# Charge outside the sphere sets the ratio of two Hubbard *U* values

We computed the Hubbard $U$ of one metal $d$ orbital coupled to one ligand orbital, in a mean-field model with round parameters. A potential shifts the $d$ level, and the change in $d$ charge per unit potential is recorded twice: with the interaction potential frozen ($\chi_0$) and with it following the charge ($\chi$). Then $U=\chi_0^{-1}-\chi^{-1}$. Pushing and counting the whole orbital gives 9.00 eV; pushing and counting only the part within 100 pm of the nucleus gives 11.89 eV.

The crosses in Fig. 1 connect the two energies. If $N$ is their number, the sphere holds a fraction $\lambda=1-N/100$ of the orbital's charge. This fraction enters once in the push and once in the count, so both responses shrink by $\lambda^2$ and

$$U_{\rm sphere}=\frac{U_{\rm full}}{(1-N/100)^2}.$$

Counting the crosses and inserting $N$ reproduces the sphere value from the full-orbital one, with no second response calculation.

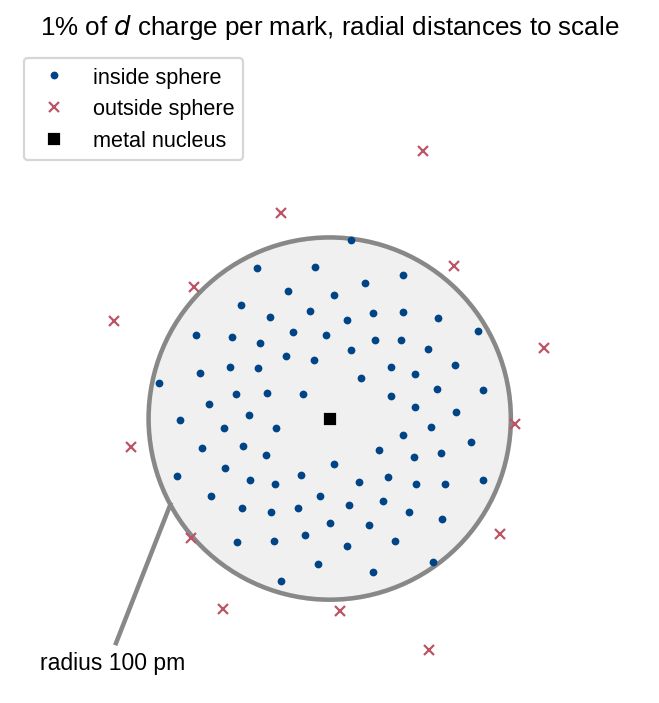

**Figure 1.** Radial distribution of the model $d$ charge around the metal nucleus. Each dot or cross stands for 1% of the charge. Distances from the nucleus are to scale; directions are arbitrary and do not show the orbital's angular shape. The ligand orbital is assumed to have no weight inside the sphere.

The rim shows how sensitive the result is to the radius. Three crosses touch the grey circle, and a sphere about 5 pm wider would take them in. By the same formula, $U_{\rm sphere}$ would drop by roughly 0.8 eV, although nothing about the atom has changed.

The conversion requires a radial shape that stays fixed under the push. When we admitted a second radial function, 20.6 eV above the occupied level, the 100 pm value fell to 10.79 eV. The static charge distribution then no longer suffices, and $U$ must be recomputed for the chosen sphere.